# Carrier torque blindness at synchronous rotation

A rotary polisher has two drives, and each reports a torque. Suppose that the film touching the pad changes, and the friction coefficient with it. The six problems below establish which of the two torques responds. Each contains a pause marked **Predict**: write down your answer before reading the solution.

**Premises.** The platen turns at angular speed $\omega_p>0$ and the carrier at $\omega_c$, both steady and both counted positive counter-clockwise as seen from above. Their parallel axes are a distance $D$ apart. The wafer has radius $R$, is centred on the carrier axis, turns with the carrier and carries the load $N$ at uniform pressure $p=N/(\pi R^2)$. Friction obeys Coulomb's law: on each area element it has magnitude $\mu p\,dA$, whatever the sliding speed, and opposes the sliding. Bearing drag and retaining-ring friction are left out.

**Coordinates.** The origin is on the carrier axis. The $x$ axis points directly away from the platen axis, which therefore sits at $(-D,0)$; the $y$ axis is a quarter turn counter-clockwise from it.

**Torques.** $T_c$ is the friction torque on the wafer about the carrier axis, positive counter-clockwise. $T_p$ is the torque that the platen drive supplies against friction. The speed mismatch is
$$\varepsilon = 1-\frac{\omega_c}{\omega_p}.$$

## Problem 1: How does the pad slide under the wafer?

Find the velocity of the pad relative to the wafer at the point $(x,y)$.

**Predict.** At equal speeds, does the wafer edge slide faster than the wafer centre?

**Solution.** A body turning at $\omega$ moves a point at displacement $(a,b)$ from its axis with velocity $\omega(-b,a)$. The displacement from the platen axis is $(D+x,y)$, and that from the carrier axis is $(x,y)$. Hence
$$\mathbf v=\omega_p(-y,\,D+x)-\omega_c(-y,\,x)=\omega_p(-\varepsilon y,\;D+\varepsilon x).$$

At $\varepsilon=0$ this is $\mathbf v=(0,\omega_pD)$. Every point of the wafer, edge and centre alike, slides at the same speed in the same direction. The rotation has dropped out of the relative motion, leaving a pure translation.

For later use, the sliding speed is
$$|\mathbf v|=\omega_pD\,S,\qquad S=\sqrt{\left(1+\frac{\varepsilon x}{D}\right)^2+\left(\frac{\varepsilon y}{D}\right)^2}.$$
It is nonzero over the whole wafer if $|\varepsilon|R<D$, which is assumed from here on.

## Problem 2: What do the two drives feel at synchrony?

Find $T_c$ and $T_p$ for uniform $\mu$ and $\omega_c=\omega_p$.

**Predict.** The friction forces are now parallel and equally strong. Where does their resultant act, and what is its lever arm about each axis?

**Solution.** The pad drags the wafer along $\mathbf v$, so the force on each element is $\mu p\,dA$ in the $+y$ direction. Its lever arm about the carrier axis is $x$:
$$T_c=\mu p\int x\,dA=0,$$
because elements at $x$ and $-x$ cancel.

The pad receives the opposite force, and the platen drive must balance its moment. The lever arm about the platen axis is $D+x$:
$$T_p=\mu p\int (D+x)\,dA=\mu ND.$$

The resultant $\mu N$ acts through the wafer centre. It therefore has lever arm $D$ about the platen axis and none about the carrier axis. A change $\Delta\mu$ over the whole wafer changes $T_p$ by $ND\,\Delta\mu$ and leaves $T_c$ at zero. This is the blindness of the carrier torque.

## Problem 3: What does a small mismatch restore?

Find $T_c$ to first order in $\varepsilon$, again for uniform $\mu$.

**Predict.** Let the carrier turn slightly slower than the platen. Does friction push it forward or hold it back?

**Solution.** The force per area on the wafer is $\mu p\,\mathbf v/|\mathbf v|$. Its moment about the carrier axis is $\mu p\,(xv_y-yv_x)/|\mathbf v|$, so
$$T_c=\mu p\int\frac{x+\varepsilon(x^2+y^2)/D}{S}\,dA .$$

There are two first-order effects. The numerator gains a swirl term, $\varepsilon(x^2+y^2)/D$. The denominator contributes $1/S\approx1-\varepsilon x/D$, which multiplies the leading $x$. Together they give
$$x+\frac{\varepsilon(x^2+y^2)}{D}-\frac{\varepsilon x^2}{D}=x+\frac{\varepsilon y^2}{D}.$$

The $x^2$ parts cancel for a geometric reason. Coulomb friction keeps its magnitude, so a small additional velocity along the main sliding direction does not change the force. A small velocity across that direction tilts the force.

The first term integrates to zero. The mean of $y^2$ over a disc is $R^2/4$, so
$$\boxed{\,T_c\approx\frac{\mu NR^2}{4D}\left(1-\frac{\omega_c}{\omega_p}\right)}$$

A slower carrier has $\varepsilon>0$ and is pushed forward, so its drive must brake it. A faster carrier is held back. The torque changes sign at synchrony.

For the platen, the moment of the force on the wafer about the platen axis is $D$ times the $y$ force plus $T_c$. The $y$ force per area is $\mu p(1+\varepsilon x/D)/S$, which has no first-order term. Therefore
$$T_p\approx\mu ND+T_c .$$

## Problem 4: Can frictional heat confirm the factor 4?

Derive $T_c$ again from the dissipated power $\Phi=\mu p\int|\mathbf v|\,dA$, and find the next term of the expansion.

**Predict.** Reversing the sign of $\varepsilon$ and reflecting $x\to-x$ leaves $|\mathbf v|$ unchanged. Which powers of $\varepsilon$ can appear in $\Phi$, and which in $T_c$?

**Solution.** At fixed $\omega_p$, Problem 1 gives $\partial\mathbf v/\partial\varepsilon=\omega_p(-y,x)$. Hence
$$\frac{\partial|\mathbf v|}{\partial\varepsilon}=\omega_p\frac{xv_y-yv_x}{|\mathbf v|},\qquad T_c=\frac1{\omega_p}\frac{\partial\Phi}{\partial\varepsilon}.$$
The symmetry leaves even powers in $\Phi$ and odd powers in $T_c$.

On a circle of radius $r$, set $s=\varepsilon r/D$ and $z=se^{i\theta}$. Then $S=|1+z|=\sqrt{1+z}\,\sqrt{1+\bar z}$, with
$$\sqrt{1+z}=1+\frac z2-\frac{z^2}{8}+\dots$$
Averaging over $\theta$ keeps the products of equal powers of $z$ and $\bar z$:
$$\langle S\rangle_\theta=1+\frac{s^2}{4}+\frac{s^4}{64}+\dots$$

Now average over the disc, where $r^2/R^2$ has mean $1/2$ and $r^4/R^4$ has mean $1/3$. With $\sigma=\varepsilon R/D$,
$$\Phi=\mu N\omega_pD\left(1+\frac{\sigma^2}{8}+\frac{\sigma^4}{192}+\dots\right).$$
Differentiating, with $d\sigma/d\varepsilon=R/D$, gives
$$T_c=\mu NR\left(\frac{\sigma}{4}+\frac{\sigma^3}{48}+\dots\right)=\frac{\mu NR^2\varepsilon}{4D}\left(1+\frac{\sigma^2}{12}+\dots\right).$$

The factor 4 is confirmed, and the leading relative correction is $\sigma^2/12$. Synchrony is the minimum of $\Phi$ with respect to carrier speed near $\varepsilon=0$, and the vanishing slope at that minimum is the vanishing carrier torque.

## Problem 5: Does blindness survive uneven clearing?

A film with coefficient $\mu_1$ clears to expose a surface with coefficient $\mu_2$. Pressure remains uniform. Consider (a) a cleared disc of radius $a$ growing from the wafer centre, and (b) a wafer cleared on one half.

**Predict.** At synchrony, which of the two cases produces a carrier torque?

**Solution.** (a) Put the local coefficient inside the integral of Problem 3:
$$T_c\approx p\int\mu(r)\left(x+\frac{\varepsilon y^2}{D}\right)dA .$$
The $x$ term cancels for any $\mu(r)$ that depends on radius alone, so $T_c$ is still zero at synchrony. Away from synchrony, the angular average of $y^2$ is $r^2/2$, and
$$T_c\approx\frac{\varepsilon N}{4DR^2}\left[\mu_2a^4+\mu_1(R^4-a^4)\right].$$

Let $q=a^2/R^2$ be the cleared area fraction. The carrier torque has completed a fraction $q^2$ of its total change. The synchronous platen torque, $T_p=Dp\int\mu\,dA$, has completed a fraction $q$. With half the area cleared from the centre, the carrier shows one quarter of its change and the platen one half.

(b) Let the middle of the cleared half lie at angle $\varphi$ from the $x$ axis. At synchrony, the uniform part $\mu_1$ contributes nothing, and the excess $\mu_2-\mu_1$ acts on the half disc:
$$T_c=p(\mu_2-\mu_1)\int_{\text{half}}x\,dA=\frac{2NR}{3\pi}(\mu_2-\mu_1)\cos\varphi .$$

As the wafer turns, $\varphi$ advances and the torque oscillates once per revolution with zero mean. Case (b) produces a carrier torque, but its average over a turn remains blind. The oscillation disappears when the second half clears.

## Problem 6: Trench-isolation oxide stopping on nitride

A ceria slurry removes an oxide overburden until the nitride stop layer is exposed. Treat this as a model system with the following data.

- Wafer radius 150 mm, axis offset 200 mm and pressure 20 kPa.
- Platen speed 90 revolutions per minute. Recipe A runs the carrier at the same speed; recipe B runs it at 81 revolutions per minute.
- Assumed friction coefficients in the slurry: 0.3 on oxide and 0.4 on nitride.
- After clearing, a fraction 0.6 of every small patch of surface is nitride and the rest is trench oxide, both under the same pressure.
- Assumed smallest torque step that either drive can resolve: 0.1 N m.

Find the endpoint signal in each drive, and the carrier speed needed to make the endpoint visible in the carrier torque.

**Predict.** Recipe B has a mismatch of 10 percent. Will its carrier signal be that same percentage of the platen signal?

**Solution.** *Step 1: friction before and after.* Before clearing, the pad meets oxide, so $\mu_1=$ 0.3. Afterwards, the area average is
$$\mu_2=f\mu_{\text{nitride}}+(1-f)\mu_{\text{oxide}},$$
where $f$ is the nitride fraction. This gives $\mu_2=$ 0.360 and $\Delta\mu=\mu_2-\mu_1=$ 0.060. The load is $N=\pi R^2p=$ 1414 N.

*Step 2: torques.* The results of Problems 2 and 3 give, in N m:

| Recipe and torque | Oxide overburden | Nitride exposed | Change |
|---|---|---|---|
| A, platen | 84.82 | 101.8 | 17.0 |
| A, carrier | 0 | 0 | 0 |
| B, platen | 86.0 | 103 | 17.2 |
| B, carrier | 1.19 | 1.43 | 0.239 |

In recipe A, the platen torque changes on clearing, while the carrier torque is zero both before and after. In recipe B, the carrier change relative to the synchronous platen change is
$$\frac{\Delta T_c}{ND\,\Delta\mu}=\frac{\varepsilon R^2}{4D^2},$$
or 1.41 percent. The geometric factor $R^2/(4D^2)$ makes it smaller than the mismatch itself. The correction from Problem 4, $\sigma^2/12$, is 4.7 × 10⁻⁴ here.

*Step 3: the required mismatch.* Setting the carrier change equal to the resolvable step $\delta T$ gives
$$\varepsilon_{\min}=\frac{4D\,\delta T}{NR^2\,\Delta\mu}.$$
Its value is 0.0419. A carrier slower than the platen must therefore run at no more than 86.2 revolutions per minute. Recipe B meets this condition.

**Predict once more.** Could a drift in carrier speed imitate the endpoint in recipe B?

*Step 4: false endpoints.* The carrier torque depends on the product $\mu\varepsilon$. With oxide still everywhere, a mismatch increase
$$\Delta\varepsilon=\varepsilon\,\frac{\Delta\mu}{\mu_1}$$
produces the same carrier torque as complete clearing. That is a fall in carrier speed of 1.8 revolutions per minute at fixed platen speed. Integrating the moment about the platen axis numerically, without expanding in $\varepsilon$, shows that the same drift moves the platen torque by 0.21 N m, against a clearing signal of 17.2 N m. In this model, the platen torque separates the two events and the carrier torque alone does not.

The two lines cross at zero torque, where the carrier turns as fast as the platen. They show the first-order $T_c$ against carrier speed before and after clearing, with the platen held at 90 revolutions per minute and the pressure at 20 kPa. The horizontal line marks the torque of recipe B after clearing, which the uncleared oxide also reaches once the carrier has slowed to 79.2 revolutions per minute.

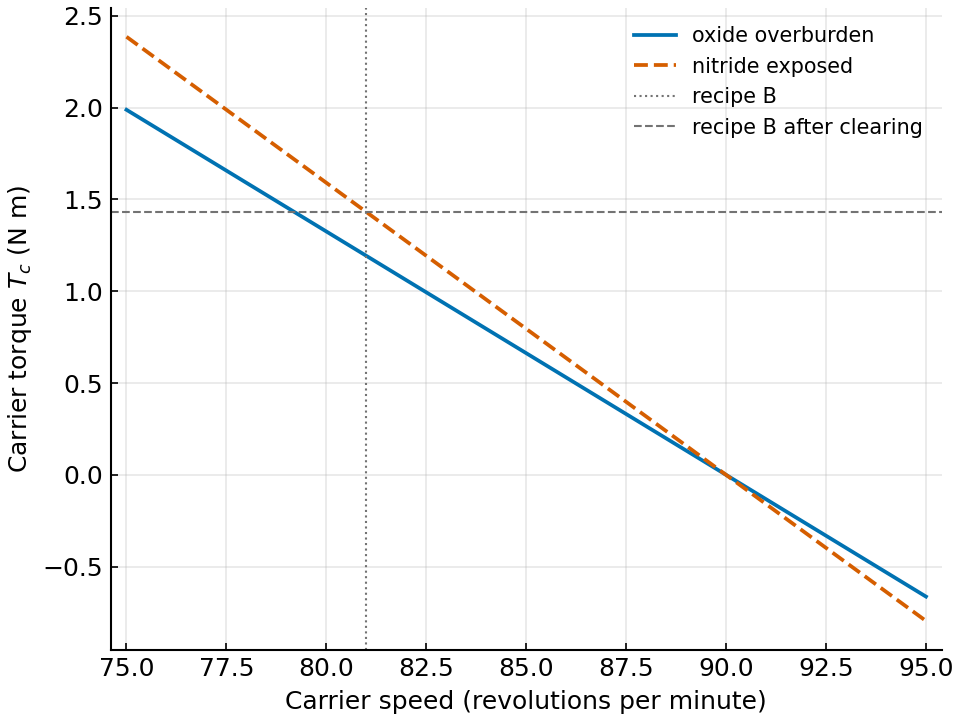

*Step 5: lopsided clearing.* If one half of the wafer clears first in recipe A, Problem 5 gives a carrier oscillation of amplitude 2.70 N m. It is larger than the steady carrier signal of recipe B, but it is absent both before clearing starts and after clearing is complete. 